# Alloy composition and growth rate from partial currents

**Student:** In a bronze bath with Cu(I) and Sn(II) complexes, both metals are reduced at the same cathode. Why can't I read the tin fraction directly from tin's share of the metal current?

**Lecturer:** Because current counts electrons, and composition counts atoms. Let me fix the premises, and then the conversion follows.

1. Each metal $k$ has a partial current density $i_k$, constant in time and uniform over a flat cathode of area $A$. Cathodic currents are counted as positive, and at least one $i_k$ is nonzero.
2. Each deposited atom of metal $k$ takes up $n_k$ electrons. Every reduced metal atom stays in the film, and no metal enters it by another route.
3. The remaining current density, $i_H$, produces hydrogen that leaves the film completely. The total is therefore $i=\sum_k i_k+i_H$.
4. The film is dense and contains the deposited metals alone. It grows along its normal with fixed area, uniform composition, and fixed temperature and stress.
5. The film's volume is extensive: multiplying all amounts by a common factor multiplies the volume by that factor.

**Student:** The metals arrive as complexes. Shouldn't $n_k$ be the charge of the complex?

**Lecturer:** No. Suppose $p$ ligands of charge $z$ surround Cu(I) and are released unchanged. The overall reaction is

$$[\mathrm{CuL}_p]^{1+pz}+e^-\rightarrow \mathrm{Cu}+p\,\mathrm{L}^{z}.$$

The charge on the left is $1+pz-1=pz$, which equals the charge on the right. The ligand charge cancels, so $n_{\mathrm{Cu}}=1$. The same balance for Sn(II), again with ligands released unchanged, gives $n_{\mathrm{Sn}}=2$. What counts is the oxidation state of the metal.

## From electrons to atoms

**Student:** Then let me try the next step. In time $t$, metal $k$ receives the charge $A i_k t$. One mole of it needs the charge $n_kF$, where $F$ is the Faraday constant. So the amount deposited is

$$N_k=\frac{A\,i_k\,t}{n_kF}.$$

**Lecturer:** Yes, that is Faraday's law applied to one partial reaction. The atomic fraction is the amount of $k$ divided by the total amount of metal:

$$x_k=\frac{N_k}{\sum_j N_j}=\frac{i_k/n_k}{\sum_j i_j/n_j}.$$

The common factor $At/F$ has cancelled. For bronze this becomes

$$x_{\mathrm{Sn}}=\frac{i_{\mathrm{Sn}}/2}{i_{\mathrm{Cu}}+i_{\mathrm{Sn}}/2}=\frac{i_{\mathrm{Sn}}}{2i_{\mathrm{Cu}}+i_{\mathrm{Sn}}}.$$

**Student:** How far is that from the current share I wanted to use?

**Lecturer:** Call the share $\varphi_k=i_k/\sum_j i_j$. Since $i_k$ is proportional to $n_kx_k$,

$$\varphi_k=\frac{n_kx_k}{\sum_j n_jx_j},\qquad
\varphi_{\mathrm{Sn}}=\frac{2x_{\mathrm{Sn}}}{(1-x_{\mathrm{Sn}})+2x_{\mathrm{Sn}}}=\frac{2x_{\mathrm{Sn}}}{1+x_{\mathrm{Sn}}}.$$

For $0<x_{\mathrm{Sn}}<1$ the denominator is smaller than 2, so $\varphi_{\mathrm{Sn}}>x_{\mathrm{Sn}}$. Your reading would overstate the tin fraction throughout that interval. The same relation also tells you which current share a target composition requires.

Tin's share of the metal current, $\varphi_{\mathrm{Sn}}$, is varied from 0 to 1 in the plot, which compares the atomic fraction for $n_{\mathrm{Cu}}=1$ and $n_{\mathrm{Sn}}=2$ with your direct reading. The two agree only for the pure metals; in between, the atomic fraction follows a curve that sags below the straight line of your reading.

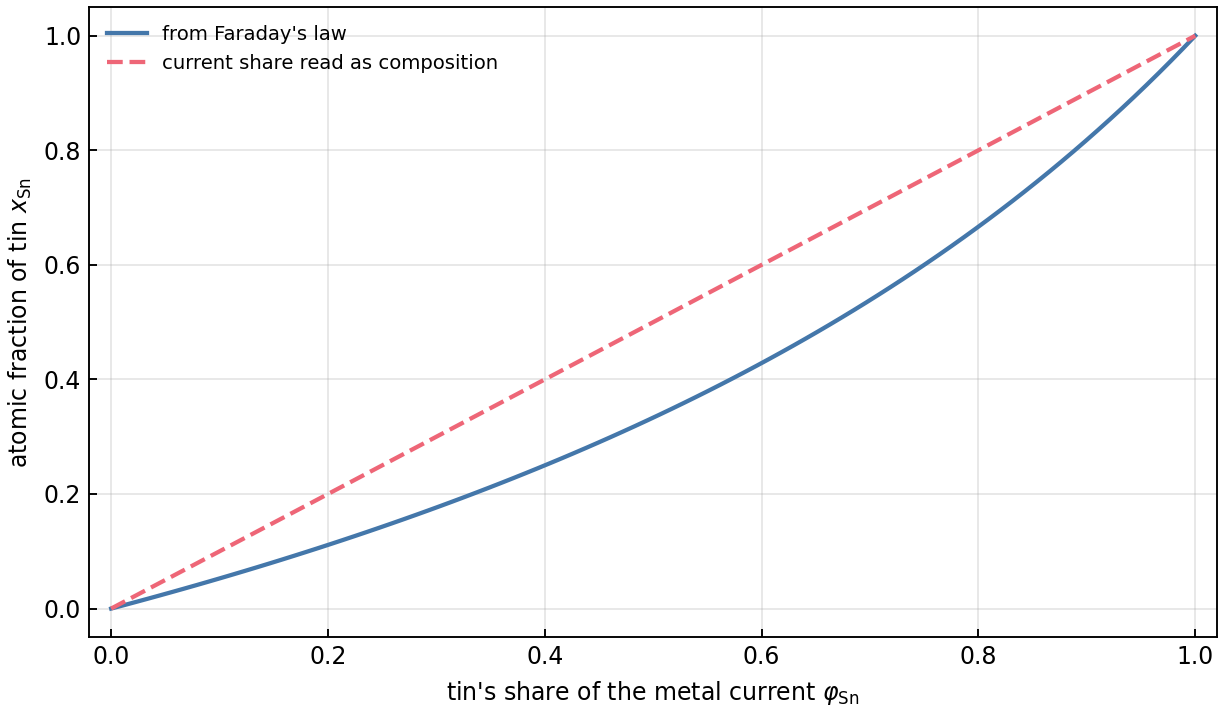

## From atoms to thickness

**Student:** For the growth rate, can I add the molar volumes of pure copper and pure tin, weighted by the amounts?

**Lecturer:** That would assume that mixing leaves the volume unchanged, which is not among our premises. Start from the volume of the alloy itself, $\mathcal V(N_1,N_2,\ldots)$, at the film's temperature and stress. Premise 5 says

$$\mathcal V(\lambda N_1,\lambda N_2,\ldots)=\lambda\,\mathcal V(N_1,N_2,\ldots).$$

Differentiate with respect to $\lambda$ and then set $\lambda=1$:

$$\mathcal V=\sum_k N_kV_k,\qquad V_k=\left(\frac{\partial \mathcal V}{\partial N_k}\right)_{N_{j\ne k}}.$$

This is Euler's theorem for a homogeneous function of degree one, with $\mathcal V$ taken as differentiable. The $V_k$ are the partial molar volumes.

**Student:** But the amounts grow during plating. Don't the $V_k$ change with them?

**Lecturer:** Differentiate the scaling relation with respect to $N_k$ instead. The chain rule gives $\lambda V_k(\lambda N_1,\lambda N_2,\ldots)=\lambda V_k(N_1,N_2,\ldots)$. After division by $\lambda$, you see that $V_k$ is unchanged when all amounts grow by the same factor. With constant partial currents they do exactly that, because every $N_k$ is proportional to $t$. So each $V_k$ stays constant, at its value for the composition $x$.

**Student:** Then the thickness is the volume over the area, since the film is dense and flat:

$$h(t)=\frac{\mathcal V}{A}=\frac1A\sum_k\frac{A i_kt}{n_kF}V_k=t\sum_k\frac{i_kV_k}{n_kF}.$$

**Lecturer:** And its time derivative is the growth rate:

$$v=\frac{dh}{dt}=\sum_k\frac{i_kV_k}{n_kF}.$$

The units agree: $i_k/(n_kF)$ is an amount per area and time, and multiplication by a volume per amount leaves a length per time.

## Where hydrogen enters

**Student:** Neither formula contains $i_H$. Are you telling me that hydrogen evolution doesn't matter?

**Lecturer:** It doesn't matter once the metal currents are given. If you know the total current instead, you need $i_H$ to find them. Premise 3 gives $\sum_k i_k=i-i_H$, hence $i_k=\varphi_k(i-i_H)$, and

$$x_k=\frac{\varphi_k/n_k}{\sum_j\varphi_j/n_j},\qquad
v=\frac{i-i_H}{F}\sum_k\frac{\varphi_kV_k}{n_k}.$$

At fixed $i$ and fixed shares $\varphi_k$, more hydrogen slows growth in proportion to $i-i_H$ and leaves the composition unchanged. If the shares change as well, the composition changes through them.

## A model bronze film

**Student:** Let's put numbers in. What do we use for the partial molar volumes?

**Lecturer:** We take a model alloy with the assumed volume function

$$\mathcal V=V_aN_{\mathrm{Cu}}+V_bN_{\mathrm{Sn}}+\omega\frac{N_{\mathrm{Cu}}N_{\mathrm{Sn}}}{N_{\mathrm{Cu}}+N_{\mathrm{Sn}}}.$$

Its assumed parameters are $V_a=$ 7 cm³/mol, $V_b=$ 16 cm³/mol and $\omega=$ −4 cm³/mol. The last term is the volume change on mixing. The growth rate we obtain therefore belongs to this model.

**Student:** I differentiate. The derivative of the mixing term with respect to $N_{\mathrm{Cu}}$ is $\omega N_{\mathrm{Sn}}^2/(N_{\mathrm{Cu}}+N_{\mathrm{Sn}})^2$, and the other derivative follows by exchanging the metals. With $x=x_{\mathrm{Sn}}$,

$$V_{\mathrm{Cu}}=V_a+\omega x^2,\qquad V_{\mathrm{Sn}}=V_b+\omega(1-x)^2.$$

**Lecturer:** Good. Let the partial current densities be 8 mA/cm² for copper, 3 mA/cm² for tin and 1 mA/cm² for hydrogen.

**Student:** Tin's share of the metal current is 0.273, but its atomic fraction is

$$x_{\mathrm{Sn}}=\frac{i_{\mathrm{Sn}}}{2i_{\mathrm{Cu}}+i_{\mathrm{Sn}}},$$

which is 0.158. The partial molar volumes at that composition are 6.90 cm³/mol for copper and 13.2 cm³/mol for tin.

**Lecturer:** Now insert them in the growth rate:

$$v=\frac{i_{\mathrm{Cu}}V_{\mathrm{Cu}}}{F}+\frac{i_{\mathrm{Sn}}V_{\mathrm{Sn}}}{2F}.$$

**Student:** That gives 7.77 nm/s, or a film of 777 nm after 100 s. And if I had used $V_a$ and $V_b$ in place of the partial molar volumes?

**Lecturer:** You would have found 8.29 nm/s. That is too large for this model, because its negative $\omega$ makes the alloy contract on mixing.

**Student:** And if I had split the whole 12 mA/cm² between the metals in the same proportion?

**Lecturer:** The composition would have come out right, since the shares are the same. The growth rate would have been too large by the factor $i/(i-i_H)$, here 1.09.